# Appendix: Effective mass and donor setback from the levels of a two-dimensional electron gas

## A.1 Model, data and task

An electron of effective mass $m$ moves in the plane $z=0$ of an InAs well. A donor of charge $+e$ sits at height $d$ above that plane. The model has these premises:

- The motion along $z$ is frozen, so the electron has zero thickness.
- The in-plane band is parabolic and isotropic.
- One dielectric constant $\kappa$ fills all space, and no other carriers screen the donor.
- Energies are counted from the bottom of the free in-plane motion. Degeneracies leave out spin.

SI units are used, with the abbreviation

$$C=\frac{e^2}{4\pi\varepsilon_0\kappa},\qquad H=-\frac{\hbar^2}{2m}\nabla^2-\frac{C}{\sqrt{r^2+d^2}},$$

where $r$ is the in-plane distance from the point below the donor. In Gaussian units $C$ is $e^2/\kappa$. The effective Bohr radius and Rydberg are

$$a^*=\frac{\hbar^2}{mC},\qquad R^*=\frac{\hbar^2}{2ma^{*2}}=\frac{C}{2a^*}=\frac{mC^2}{2\hbar^2}.$$

For $\kappa$ the model takes the compiled static value 14.84 of zinc-blende InAs (300 K; Rakita 2019) and holds it fixed.

Two groups of donors are examined. The first lies in the plane, $d=0$, and shows two absorption lines for light polarised in the plane. The second lies at one common, unknown height $d$, and its ground-state binding energy $B$ is read from an ionisation threshold. The readings below are made for this exercise and rounded as data are. Their errors are independent, and the quoted uncertainties are standard deviations that include the rounding.

| Reading | Value (meV) | Uncertainty (meV) |
|---|---|---|
| First line of in-plane donors, $E_{12}$ | 4.93 | 0.02 |
| Second line of in-plane donors, $E_{13}$ | 5.32 | 0.02 |
| Binding energy of set-back donors, $B$ | 0.235 | 0.003 |

The task is to find $m$, $a^*$ and $d$, with their uncertainties.

## A.2 Levels of the in-plane donor

Let $d=0$, measure $r$ in $a^*$ and energy in $R^*$, and write $\psi=R(r)e^{il\varphi}$ with integer $l$. For a bound state set $E=-1/\nu^2$ with $\nu>0$. The radial equation is

$$R''+\frac{R'}{r}-\frac{l^2}{r^2}R+\frac{2}{r}R-\frac{1}{\nu^2}R=0 .$$

With $x=2r/\nu$ and $R=x^{|l|}e^{-x/2}w(x)$ it becomes

$$x\,w''+(2|l|+1-x)\,w'+\left(\nu-|l|-\tfrac12\right)w=0 .$$

This is Kummer's equation. Its solution regular at $x=0$ grows as $e^{x}$ times a power of $x$ unless the series ends, and then $R$ cannot be normalised. The series ends when $\nu-|l|-\frac12=k$ with $k=0,1,2,\dots$, and $w$ is then the associated Laguerre polynomial $L_k^{2|l|}(x)$. With $n=k+|l|+1$,

$$E_n=-\frac{R^*}{(n-\frac12)^2},\qquad n=1,2,3,\dots$$

For given $n$ the angular number runs from $-(n-1)$ to $n-1$, which gives $2n-1$ states. The ground state has

$$E_1=-4R^*,\qquad \psi_1=\sqrt{\frac{8}{\pi}}\,\frac{1}{a^*}\,e^{-2r/a^*}.$$

In-plane polarised light couples $\psi_1$ to states with $l=\pm1$, which exist for $n\ge2$. In units of $a^*$, the radial functions for $n=2$ and $n=3$ are proportional to $re^{-2r/3}$ and $r(3-\frac45r)e^{-2r/5}$. Their dipole integrals with $e^{-2r}$ are

$$\int_0^\infty r^3e^{-8r/3}\,dr=6\left(\tfrac38\right)^4,\qquad
\int_0^\infty r^3\left(3-\tfrac45r\right)e^{-12r/5}\,dr=10\left(\tfrac5{12}\right)^4 .$$

Neither vanishes, so both lines are allowed. Their energies are

$$E_{12}=c_2R^*,\quad c_2=4-\tfrac49=\tfrac{32}{9};\qquad
E_{13}=c_3R^*,\quad c_3=4-\tfrac4{25}=\tfrac{96}{25}.$$

The ratio $E_{13}/E_{12}=27/25$ contains no parameter of the model and can be used to test the assignment.

## A.3 Ground state of the set-back donor

### Large setback

For $r<d$ the potential has the expansion

$$-\frac{C}{\sqrt{r^2+d^2}}=-\frac Cd+\frac{C r^2}{2d^3}-\frac{3Cr^4}{8d^5}+\dots$$

The quadratic term is $\frac12m\omega^2r^2$ with $\omega=\sqrt{C/(md^3)}$. A two-dimensional oscillator has zero-point energy $\hbar\omega$, so for $d\gg a^*$

$$E\simeq-\frac Cd+\hbar\sqrt{\frac{C}{md^3}} .$$

Let $\delta=d/a^*$ and $\eta=\delta^{-1/2}$. Then $\hbar\omega=\eta\,C/d$, and the oscillator length $\ell=\sqrt{\hbar/(m\omega)}$ obeys $\ell^2/d^2=\eta$. Thus $\eta\ll1$ is the condition both for a small zero-point energy compared with $C/d$ and for a state narrow compared with $d$.

In the oscillator ground state $\langle r^4\rangle=2\ell^4$. The quartic term therefore shifts the energy in first order by $-\frac34\eta^2C/d$. The sextic term in first order and the quartic term in second order enter at relative order $\eta^3$. Since $C/d=2R^*\eta^2$, the binding energy is

$$\frac{B}{2R^*}=\eta^2-\eta^3+\tfrac34\eta^4+O(\eta^5).$$

### Any setback

With $r=\ell\rho$ the Hamiltonian becomes

$$\frac{H}{\hbar\omega}=-\frac12\nabla_\rho^2-\frac{1}{\eta\sqrt{1+\eta\rho^2}} .$$

Let $\lambda_0(\eta)$ be its lowest eigenvalue. Because $\hbar\omega=2R^*\eta^3$,

$$\frac{B}{2R^*}=G(\delta),\qquad G(\delta)=-\eta^3\lambda_0(\eta),\qquad \eta=\delta^{-1/2}.$$

The reading of $B$ fixes one value of $d$. By the Hellmann–Feynman theorem,

$$\frac{dE}{dd}=C\,d\left\langle (r^2+d^2)^{-3/2}\right\rangle>0,$$

so $B=-E$ falls steadily as $d$ grows. It starts from $4R^*$ at $d=0$ and tends to zero, since $B\le C/d$.

The oscillator formula also gives a bound. A convex function lies above its tangent, so $(1+u)^{-1/2}\ge1-u/2$ for $u\ge0$. The true potential hence lies nowhere above the harmonic one, and $B\ge C/d-\hbar\omega$. A distance obtained by setting $B=C/d-\hbar\omega$ is therefore a lower bound on $d$.

### Matrix for the lowest eigenvalue

The ground state has $l=0$, because the centrifugal term cannot lower the energy. Take points $\rho_i=(i+\frac12)s$ with $i=0,1,2,\dots$ and central differences for $\rho^{-1}(\rho R')'$. With $\sqrt{\rho_i}\,R(\rho_i)$ as components, the matrix is symmetric:

$$M_{ii}=\frac1{s^2}-\frac{1}{\eta\sqrt{1+\eta\rho_i^2}},\qquad
M_{i,i+1}=M_{i+1,i}=-\frac{i+1}{2s^2\sqrt{(i+\frac12)(i+\frac32)}} .$$

The calculation uses 120 points and $s$ = 0.06, with $R$ set to zero at the next point. When $\rho_i^2/2$ replaces the potential, the lowest eigenvalue equals the oscillator value 1 to within one part in a thousand.

## A.4 Inference

### Rydberg, Bohr radius and mass

The two lines are first tested against each other. The combination $E_{13}-\frac{27}{25}E_{12}$ should vanish. It is −0.0044 meV, with standard deviation 0.029 meV, so the readings agree with the assignment.

Both lines have the same uncertainty $\sigma_E$. Least squares minimises $(E_{12}-c_2R^*)^2+(E_{13}-c_3R^*)^2$, which gives

$$R^*=\frac{c_2E_{12}+c_3E_{13}}{c_2^2+c_3^2} .$$

The result is $R^*$ = 1.3859 meV, and the in-plane ground state is bound by $4R^*$ = 5.54 meV. With $C$ = 97.03 meV nm,

$$a^*=\frac{C}{2R^*},\qquad m=\frac{2\hbar^2R^*}{C^2} .$$

These give $a^*$ = 35.0 nm and $m$ = 0.02243 $m_e$, where $m_e$ is the free-electron mass.

### Distance

The set-back donors supply the number $g=B/(2R^*)$ = 0.08478. Two estimates of $\delta$ follow from the expansion.

1. With two terms, $\eta^2-\eta^3=g$. The root below $\eta=2/3$, the branch that contains small $\eta$, is $\eta_a$ = 0.3656. It gives $\delta_a$ = 7.484 and $d_a$ = 262 nm, a lower bound at the central values of the data.
2. With three terms, $\eta^2-\eta^3+\frac34\eta^4=g$. The left side increases for all $\eta>0$, since its derivative is $\eta(2-3\eta+3\eta^2)$ and the bracket has no real zero. The root is $\eta_b$ = 0.3366, so that $\delta_b$ = 8.827 and $d_b$ = 309 nm.

Diagonalisation at these two distances gives $G(\delta_a)$ = 0.09528 and $G(\delta_b)$ = 0.08283. The value $g$ lies between them, so the two estimates bracket the solution. Between them, $\ln G$ is taken as linear in $\ln\delta$, with slope $-\gamma$:

$$\gamma=\frac{\ln[G(\delta_a)/G(\delta_b)]}{\ln(\delta_b/\delta_a)},\qquad
\delta=\delta_a\left[\frac{G(\delta_a)}{g}\right]^{1/\gamma}.$$

This yields $\gamma$ = 0.848, $\delta$ = 8.59 and

$$d=a^*\delta ,$$

which is 301 nm. A new diagonalisation at this $\delta$ reproduces $g$ to within one part in a thousand. Halving the number of points at fixed range changes the computed $G$ by less than a fifth of the relative uncertainty of $B$.

The plot below compares the two- and three-term expansions of $B/(2R^*)$ with the diagonalisation at $\delta_a$, $\delta$ and $\delta_b$; the horizontal line is the reading $g$ = 0.08478. The diagonalised values lie above the two-term curve and below the three-term curve. The line therefore meets the first curve at too small a setback and the second at too large a one, while the middle point lies on it.

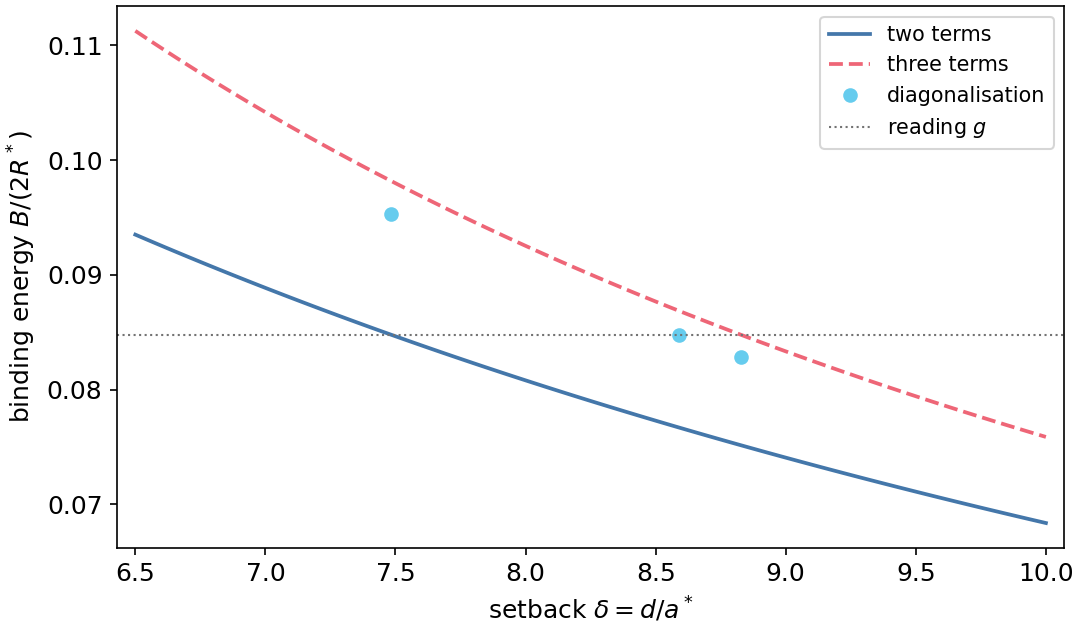

## A.5 How the errors carry through

The errors are treated to first order. Write $u_X=\sigma_X/X$ for the relative uncertainty of a quantity $X$.

### Errors of the line energies

The least-squares estimate is linear in the two readings. Adding their independent variances gives

$$\sigma_{R}^2=\frac{c_2^2\sigma_E^2+c_3^2\sigma_E^2}{(c_2^2+c_3^2)^2},\qquad
\sigma_R=\frac{\sigma_E}{\sqrt{c_2^2+c_3^2}} ,$$

or 0.0038 meV. At fixed $\kappa$, $m$ is proportional to $R^*$ and $a^*$ to $1/R^*$. Hence

$$u_m=u_{a^*}=u_R ,$$

which is 0.28 percent. The errors of $m$ and $a^*$ have opposite signs and are fully correlated, because $ma^*=\hbar^2/C$ does not depend on the readings.

### Error of the distance

The distance depends on $R^*$ in two ways: through the unit of length $a^*$ and through $g$. From $G(\delta)=g$,

$$d\ln\delta=-\frac1\gamma\,d\ln g=\frac1\gamma\left(d\ln R^*-d\ln B\right).$$

Adding $d\ln a^*=-d\ln R^*$ gives for the distance, here written $D$ to keep it apart from the differential sign,

$$d\ln D=\left(\frac1\gamma-1\right)d\ln R^*-\frac1\gamma\,d\ln B .$$

The readings of $B$ and of the lines are independent, so

$$u_D^2=\left(\frac1\gamma-1\right)^2u_R^2+\frac{u_B^2}{\gamma^2}.$$

The two terms contribute 0.049 percent and 1.5 percent. The first is less than a tenth of the second, so a better reading of the threshold improves $d$ more than better line energies do.

The partial cancellation of the error in $R^*$ has a simple origin. To leading order at large setback $B=C/d$, which contains neither $m$ nor $R^*$. In that limit $\gamma\to1$ and the first term vanishes.

The step can be checked by moving a datum. If $B$ is raised by $\sigma_B$, the power law predicts a smaller $\delta$, equal to 8.46. Diagonalisation there returns the raised value of $g$ to within one part in a thousand.

The errors of $m$ and $d$ are weakly correlated, since both contain $R^*$. Their correlation coefficient is

$$\frac{(1/\gamma-1)\,u_R}{u_D},$$

which is 0.033.

### Error from a truncated formula

The two-term estimate lies 39 nm below $d$, more than five times $\sigma_D$. The three-term estimate lies 8.4 nm above it, still more than $\sigma_D$.

### Dependence on the dielectric constant

The uncertainties above hold at fixed $\kappa$. The line energies determine $R^*$ without $\kappa$, and $g$ and $\delta$ also stay the same when $\kappa$ is changed. The remaining dependence is

$$m\propto\kappa^2,\qquad a^*\propto\kappa^{-1},\qquad d\propto\kappa^{-1}.$$

A small relative change $\zeta$ of $\kappa$ thus changes $m$ by $2\zeta$, and $a^*$ and $d$ by $-\zeta$ each. The three energies cannot reveal such a change, since they depend on $R^*$ and $\delta$ alone.

## A.6 Inferred parameters

| Parameter | Value | Standard uncertainty at fixed $\kappa$ |
|---|---|---|
| Effective Rydberg $R^*$ (meV) | 1.3859 | 0.0038 |
| Effective mass $m/m_e$ | 0.02243 | 0.00006 |
| Effective Bohr radius $a^*$ (nm) | 35.0 | 0.1 |
| Setback $d$ (nm) | 301 | 5 |

These are parameters of the model fitted to constructed readings, under the premises of Section A.1.